SOLUTION KEY: RESPONSE OF A CONTACT WITH A TRUNCATED GAUSSIAN BARRIER DISTRIBUTION

QUESTION

A model Schottky contact of the Ni/n-GaN kind has a wide distribution of barriers and is held at T = 100 K. Its barrier potentials Φ, in volts, follow a Gaussian with an assumed mean Φm = 1.1 V and an assumed standard deviation s = 120 mV. No patch conducts below an assumed edge Φmin = 0.5 V.

(a) Derive the apparent barrier Φap, and find where the simple Gaussian law fails.
(b) Evaluate the reference state and derive its first-order responses.
(c) to (g) Predict the sign and size of the change in Φap, first by reasoning and then by calculation, when one condition is changed:
(c) the contact is cooled to 80 K;
(d) the edge Φmin is lowered by 50 mV;
(e) the mean Φm is raised by 50 mV;
(f) the standard deviation s is raised by 10 mV;
(g) the contact is heated to 400 K.
(h) State what changes if the Gaussian is renormalised after truncation.

Premises. The patches conduct in parallel by thermionic emission, without tunnelling, series resistance or influence on each other's barriers. They share one Richardson constant A. The barriers depend on neither bias nor temperature. The area fraction belonging to the Gaussian tail below Φmin is insulating, so the density above Φmin is not renormalised, except in (h). Each change starts from the reference state, with all other parameters held. The numbers are results of this model.

Symbols. q is the positive elementary charge, k is Boltzmann's constant, and Vt = kT/q is the thermal voltage. Three pure numbers are used:
a = (Φm − Φmin)/s,  b = s/Vt,  z = b − a.

(a) THE TRUNCATED LAW [6 marks]

At bias V a patch carries the current density A T² exp(−Φ/Vt) [exp(V/Vt) − 1]. The area average replaces exp(−Φ/Vt) by

S = ∫ from Φmin to ∞ of P(Φ) exp(−Φ/Vt) dΦ,
P(Φ) = exp[−(Φ − Φm)²/(2s²)] / (s√(2π)).

The apparent barrier is defined by S = exp(−Φap/Vt).

Substitute Φ = Φm + s(y − b). The exponent becomes −Φm/Vt + b²/2 − y²/2, and the lower limit becomes y = z. Hence

S = exp(−Φm/Vt + b²/2) · C,
C = ½ erfc(z/√2) = ½ erfc[(Φmin − Φm + q s²/(kT))/(√2 s)].

Without truncation C = 1, which gives the simple law

Φg = Φm − q s²/(2kT).

With truncation

Φap = Φg − Vt ln C.  (1)

Since C < 1, truncation raises the apparent barrier.

The temperature of failure follows from z = 0:

T* = q s²/[k(Φm − Φmin)] = 279 K.

At T* the factor C is ½, so the simple law gives twice the truncated current. On cooling, z grows and C falls further. At T*/2 the simple law gives Φg = Φmin, and below T*/2 it gives Φg < Φmin. The truncated contact cannot follow it there: every conducting patch has Φ ≥ Φmin, so S < exp(−Φmin/Vt) and Φap > Φmin.

For the low-temperature limit, put y = z + t in the integral for C and define

M(z) = ∫ from 0 to ∞ of exp(−zt − t²/2) dt.

Then C = exp(−z²/2) M(z)/√(2π), and (1) becomes

Φap = Φmin + Vt { a²/2 + ln[√(2π)/M(z)] }.  (2)

From 1 − t²/2 ≤ exp(−t²/2) ≤ 1 it follows that 1/z − 1/z³ ≤ M(z) ≤ 1/z for z > 0. The logarithm in (2) therefore grows as ln z when T → 0, while z grows as 1/T. The product Vt ln z vanishes, and Φap → Φmin.

The plot below shows Φap from (1) and Φg from the simple law against temperature, with Φm = 1.1 V, s = 120 mV and Φmin = 0.5 V held fixed. Well above T* the two curves nearly coincide. On cooling they separate: the simple law crosses the edge at T*/2 and keeps falling, while the truncated law stays above Φmin and approaches it slowly.

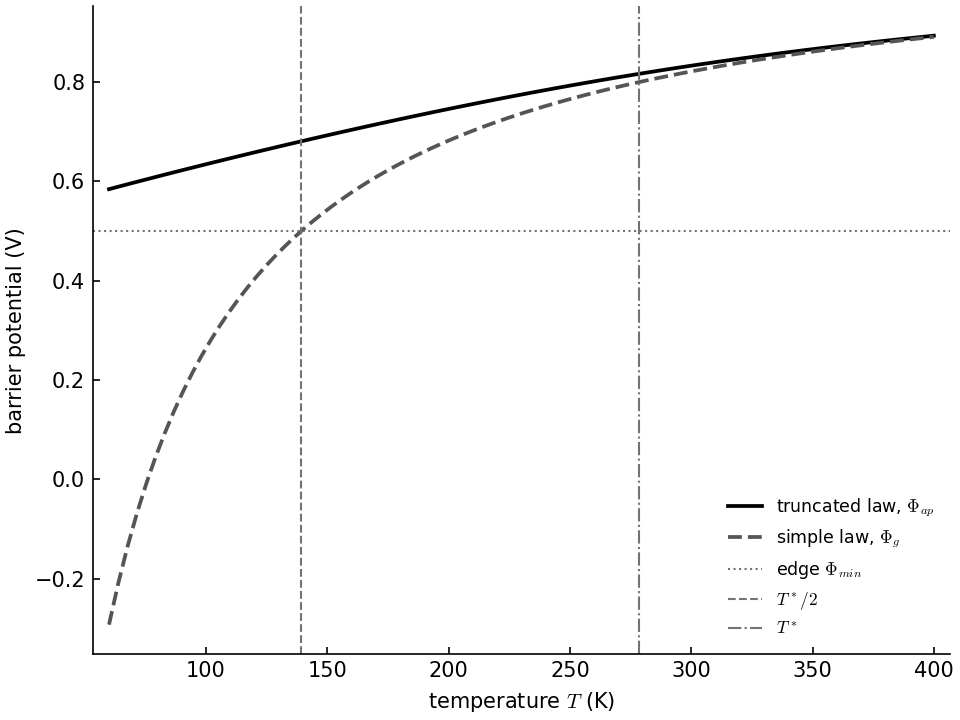

(b) REFERENCE STATE AND FIRST-ORDER RESPONSES [5 marks]

At 100 K:
Vt = 8.62 mV, a = 5, b = 13.9, z = 8.93.

The simple law gives Φg = 0.264 V, which lies below Φmin. The truncated law gives Φap = 0.635 V. The simple law overestimates the current by the factor 1/C = 4.50 × 10¹⁸.

Let λ = 1/M(z) = 9.03. Differentiation of C gives d ln C/dz = −λ. Weighted by the current they carry, the patches have the mean barrier

ΦJ = Φm + s(λ − b) = 0.513 V.

This follows because y, under that weight, is a standard normal variable restricted to y > z, whose mean is λ.

The responses follow from (1), with z = s/Vt − (Φm − Φmin)/s:

∂Φap/∂T = (Φap − ΦJ)/T
∂Φap/∂Φmin = λ/b
∂Φap/∂Φm = 1 − λ/b
∂Φap/∂s = −b + λ(1 + a/b)

The second and third add up to 1, because shifting the mean and the edge together shifts every barrier, and hence Φap, by the same amount.

(c) COOLING TO 80 K [3 marks]

Reasoning. Cooling moves the current towards the patches with the lowest barriers, so Φap falls. The edge stops this fall at Φmin. Since ΦJ is below Φap, the first response is positive, and a negative temperature step lowers Φap. Its predicted size is (Φap − ΦJ)|ΔT|/T = 24.3 mV.

Calculation. Equation (1) at the new temperature gives Φap = 0.610 V, a fall of 24.7 mV. The simple law would give a fall of 209 mV, which has the right sign but is too large.

(d) EDGE LOWERED BY 50 mV [3 marks]

Reasoning. Patches between the new edge and the old one begin to conduct. They add a positive contribution to S, so the current rises and Φap falls. The predicted fall is λ/b times the shift, or 32.4 mV.

Calculation. Equation (1) with the new edge gives Φap = 0.603 V, a fall of 31.7 mV. At fixed temperature and bias the current grows by the factor exp(|ΔΦap|/Vt) = 39.6. The simple law does not contain Φmin and predicts no change.

(e) MEAN RAISED BY 50 mV [3 marks]

Reasoning. The response can be written 1 − λ/b = (Φm − ΦJ)/(sb). It is positive because the current-weighted mean ΦJ lies below Φm, so Φap rises. It is smaller than 1 because the edge stays in place. The predicted rise is 17.6 mV.

Calculation. Equation (1) gives Φap = 0.653 V, a rise of 18.3 mV. The current falls by the factor 8.36. The simple law predicts the full 50 mV and a fall of the current by the factor 331.

Check against (d). Raising the mean by δ is the same as lowering the edge by δ and then raising all barriers by δ. The rise found here must therefore equal δ minus the fall found in (d), and it does.

(f) STANDARD DEVIATION RAISED BY 10 mV [3 marks]

Reasoning. The density responds as ∂ ln P/∂s = [(Φ − Φm)²/s² − 1]/s. It grows at barriers more than s away from the mean. The current-weighted mean ΦJ lies more than s below Φm, and a mean square is at least the square of the mean. The current-weighted average of ∂ ln P/∂s is therefore positive, so the current rises and Φap falls. The predicted fall is 16.5 mV.

Calculation. Equation (1) with the new s gives Φap = 0.620 V, a fall of 14.6 mV. The first-order estimate agrees with this within one fifth. The current grows by the factor 5.43. The simple law predicts a fall of 145 mV and growth of the current by the factor 2.04 × 10⁷, because it counts patches below the edge that do not conduct.

(g) HEATING TO 400 K [3 marks]

Reasoning. Heating spreads the current over patches with higher barriers, so Φap rises. The step crosses T*, so the reference slope is not used. Above T*, z is negative and C lies between ½ and 1. Equation (1) then places Φap between Φg and Φg + Vt ln 2, with both quantities taken at the new temperature. These bounds are 0.891 V and 0.915 V. The predicted rise lies between 257 mV and 280 mV.

Calculation. Now z = −1.52 and C = 0.936. Equation (1) gives Φap = 0.893 V, a rise of 259 mV. The simple law differs from this apparent barrier by 2.30 mV.

(h) RENORMALISED DISTRIBUTION [2 marks]

Reasoning. The tail below Φmin holds the area fraction f = ½ erfc(a/√2). Renormalisation gives this area to the conducting patches and divides P by 1 − f. The current rises and Φap falls.

Calculation. Here f = 2.87 × 10⁻⁷. Dividing S by 1 − f lowers Φap by −Vt ln(1 − f) = 2.47 × 10⁻⁹ V. This is less than one millionth of Vt, so the answers to (c) to (f) do not depend on the choice at the printed precision.

RESULT

At 100 K the reference contact is below T*/2, and its apparent barrier is controlled by the edge and by the density of patches next to it. Lowering the edge changes the current, although the simple law predicts no response. Cooling, raising the mean and widening the distribution have the signs given by the simple law, but smaller effects on Φap. Heating above T* brings the factor C back to between ½ and 1.